# How do the lattice constant and bulk modulus fix Chadi's repulsive coefficients?

**Question**

Chadi writes the tight-binding total energy as a band-structure energy plus a bond term,

$$E=E_{\rm bs}+\sum_{\rm bonds}\left(U_1e+U_2e^2\right),$$

where $e$ is the fractional bond stretch. For the diamond structure the coefficients are given as

$$U_1=-\frac12\frac{dE_{\rm bs}}{de},\qquad U_2=\frac14\left(9B\Omega-\frac{d^2E_{\rm bs}}{de^2}\right),\tag{1}$$

with $B$ the bulk modulus, and with $E_{\rm bs}$ and the volume $\Omega$ taken per atom. Where do the 2, 9 and 4 come from, and why are pure angle distortions fixed by $E_{\rm bs}$ alone? Can I check this by hand for ZnSe?

**Answer**

A bond with two orbitals shows all of it.

Take a static zinc-blende lattice at zero pressure, with lattice constant $a$, bond length $d_0=\sqrt3\,a/4$ and $\Omega=a^3/8$. A bond of length $d$ has $e=d/d_0-1$. Each atom has four bonds, each shared with a neighbour, so there are **two bonds per atom**, as in diamond. Primes denote derivatives with respect to a uniform stretch at $e=0$.

**One bond, two levels**

Give each atom four orthonormal $sp^3$ hybrids pointing along the undistorted bonds. Keep the coupling between the two hybrids of each bond and set all other couplings and overlaps to zero. The Hamiltonian then splits into blocks

$$H=\begin{pmatrix}V_3&-V\\-V&-V_3\end{pmatrix},\qquad V=\frac{V_2}{(1+e)^2}.$$

The constant hybrid energies $+V_3$ (Zn) and $-V_3$ (Se), the coupling $V_2>0$ and the inverse-square law are assumptions of the model.

The levels are $\pm W$, with $W=\sqrt{V^2+V_3^2}$. With two electrons in the lower level, the energy of a bond is

$$E_{\rm bond}=-2W+U_1e+U_2e^2 .$$

Define $W_0=\sqrt{V_2^2+V_3^2}$, the covalency $\alpha=V_2/W_0$, and $\kappa=\alpha V_2$. Inserting $(1+e)^{-4}=1-4e+10e^2+\dots$ and expanding the root gives

$$E_{\rm bond}=-2W_0+(U_1+4\kappa)\,e+\left[U_2-(10-4\alpha^2)\kappa\right]e^2+O(e^3).$$

For $a$ to be the equilibrium lattice constant, the linear term must vanish. The quadratic term must equal the elastic energy of the volume $\Omega/2$ belonging to one bond. The dilation is $3e$ to first order, so that energy is $\tfrac12B\,(\Omega/2)(3e)^2=\tfrac94B\Omega e^2$. Hence

$$\boxed{U_1=-4\kappa,\qquad U_2=\tfrac94B\Omega+(10-4\alpha^2)\kappa.}\tag{2}$$

Because $U_1<0$, the bond term falls as the bond lengthens from $d_0$: it is repulsive. Because $\alpha\le1$, the electronic energy curves downward, and $U_2$ must cancel that curvature as well as supply the stiffness. For identical atoms, $V_3=0$, the result is $U_1=-4V_2$ and $U_2=\tfrac94B\Omega+6V_2$.

**Comparison with the general statement**

For any twice-differentiable band energy, the energy per atom under uniform stretch is

$$E=E_{\rm bs}(e)+2\left(U_1e+U_2e^2\right).$$

The volume per atom is $v=\Omega(1+e)^3$, so at $e=0$ the chain rule gives

$$E'=3\Omega\frac{dE}{dv},\qquad E''=9\Omega^2\frac{d^2E}{dv^2}+6\Omega\frac{dE}{dv}.$$

Zero pressure means $dE/dv=0$, and $B=\Omega\,d^2E/dv^2$. Therefore

$$E_{\rm bs}'+2U_1=0,\qquad E_{\rm bs}''+4U_2=9B\Omega,$$

which is (1). The 2 counts bonds per atom, the 4 is that count times the 2 from differentiating $e^2$ twice, and the 9 is the square of the 3 in the dilation.

In the model $E_{\rm bs}=-4W$, so $E_{\rm bs}'=8\kappa$ and $E_{\rm bs}''=-4(10-4\alpha^2)\kappa$. Putting these into (1) reproduces (2).

**Pure angle distortions**

Scale the cube axes by $\sqrt{1+2\epsilon}$, $\sqrt{1-2\epsilon}$ and $1$. This preserves the three twofold axes through each atom, so no force shifts one sublattice against the other. Every bond lies along a body diagonal and keeps its length, so **the bond term is zero**. Each bond turns through an angle $\theta$ given by

$$\cos\theta=\tfrac13\left(\sqrt{1+2\epsilon}+\sqrt{1-2\epsilon}+1\right),\qquad \theta^2=\tfrac23\epsilon^2+O(\epsilon^4).$$

Hold the hybrids fixed as $(s+\sqrt3\,p_n)/2$ on Zn and $(s-\sqrt3\,p_n)/2$ on Se, where $n$ is the original Zn-to-Se direction. Use two-centre Slater–Koster integrals as assumed parameters, with the convention $\langle s^{\rm Zn}|H|p_n^{\rm Se}\rangle=-\langle p_n^{\rm Zn}|H|s^{\rm Se}\rangle=V_{sp\sigma}\cos\theta$. Then

$$V(\theta)=\tfrac14\left(-V_{ss\sigma}+2\sqrt3\,V_{sp\sigma}\cos\theta+3V_{pp\sigma}\cos^2\theta+3V_{pp\pi}\sin^2\theta\right).$$

Thus $V_2=V(0)$ and $V=V_2-\Lambda\theta^2+O(\theta^4)$, with

$$\Lambda=\tfrac14\left[\sqrt3\,V_{sp\sigma}+3(V_{pp\sigma}-V_{pp\pi})\right].$$

Since $dW/dV=\alpha$ at $V=V_2$, the energy per atom rises by $4\alpha\Lambda\theta^2$. Equating this to the elastic energy $\Omega(C_{11}-C_{12})\epsilon^2$ of the stress-free crystal gives

$$C_{11}-C_{12}=\frac{8\alpha\Lambda}{3\Omega},\tag{3}$$

which contains neither $U_1$ nor $U_2$.

The scale factors $1+\epsilon$, $1-\epsilon$, $1$ give the same $\theta^2$ to this order, but also stretch each bond by $e=\epsilon^2/3$. That adds $(E_{\rm bs}'+2U_1)\epsilon^2/3$ per atom, which vanishes by (1). For this strain, (3) holds because $U_1$ cancels the slope of the band energy.

**Numbers for ZnSe**

Use the compiled values $a$ = 5.6676 Å (Albrecht 1997) and $B$ = 62.4 GPa (Toher 2017) for the static lattice. They give $d_0$ = 2.454 Å, $\Omega$ = 22.76 Å³ and $9B\Omega$ = 79.8 eV.

Assume $V_{ss\sigma}$ = −1.7 eV, $V_{sp\sigma}$ = 1.8 eV, $V_{pp\sigma}$ = 2.8 eV, $V_{pp\pi}$ = −0.8 eV and $V_3$ = 4.0 eV. The model's results are:

| Quantity | Value |
|---|---|
| $V_2$ | 4.08 eV |
| $\alpha$ | 0.714 |
| $\kappa$ | 2.92 eV |
| $\Lambda$ | 3.48 eV |
| $E_{\rm bs}'$ per atom | 23.3 eV |
| $E_{\rm bs}''$ per atom | −92.9 eV |
| $U_1$ per bond | −11.7 eV |
| $U_2$ per bond | 43.2 eV |
| $C_{11}-C_{12}$ | 46.7 GPa |

The model reproduces $a$ and $B$ by construction. Its $C_{11}-C_{12}$ is 1.32 times the 35.3 GPa obtained from the compiled $C_{11}$ = 85.9 GPa and $C_{12}$ = 50.6 GPa (Oses 2018). By (3), no choice of $U_2$ removes this difference, and $U_1$ is already fixed by equilibrium: at the given lattice constant, changing the shear stiffness requires changing $E_{\rm bs}$.

The uniform stretch $e$ is varied in the plot, which shows what $U_1$ and $U_2$ do fix: the energy per atom near $e=0$, measured from its value there, with the ZnSe parameters above held constant. The band energy rises with slope 23.3 eV and curves downward, while the bond term has the opposite slope and a larger upward curvature. Their sum has its minimum at $e=0$ and matches the elastic energy $\tfrac92B\Omega e^2$ to second order, departing from it at larger stretch through the higher-order terms of $E_{\rm bs}$.

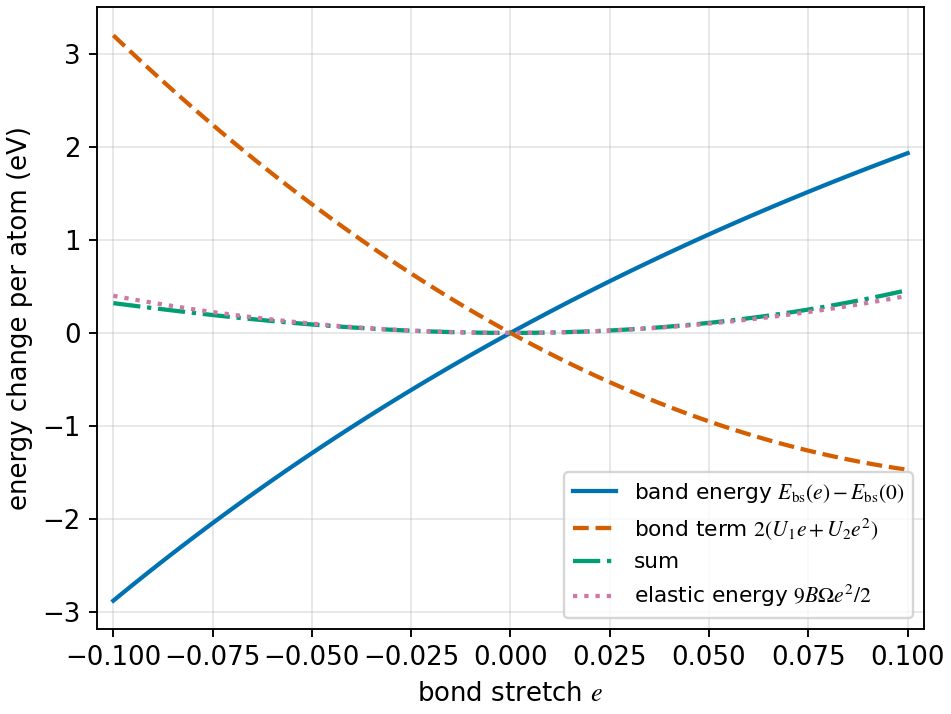

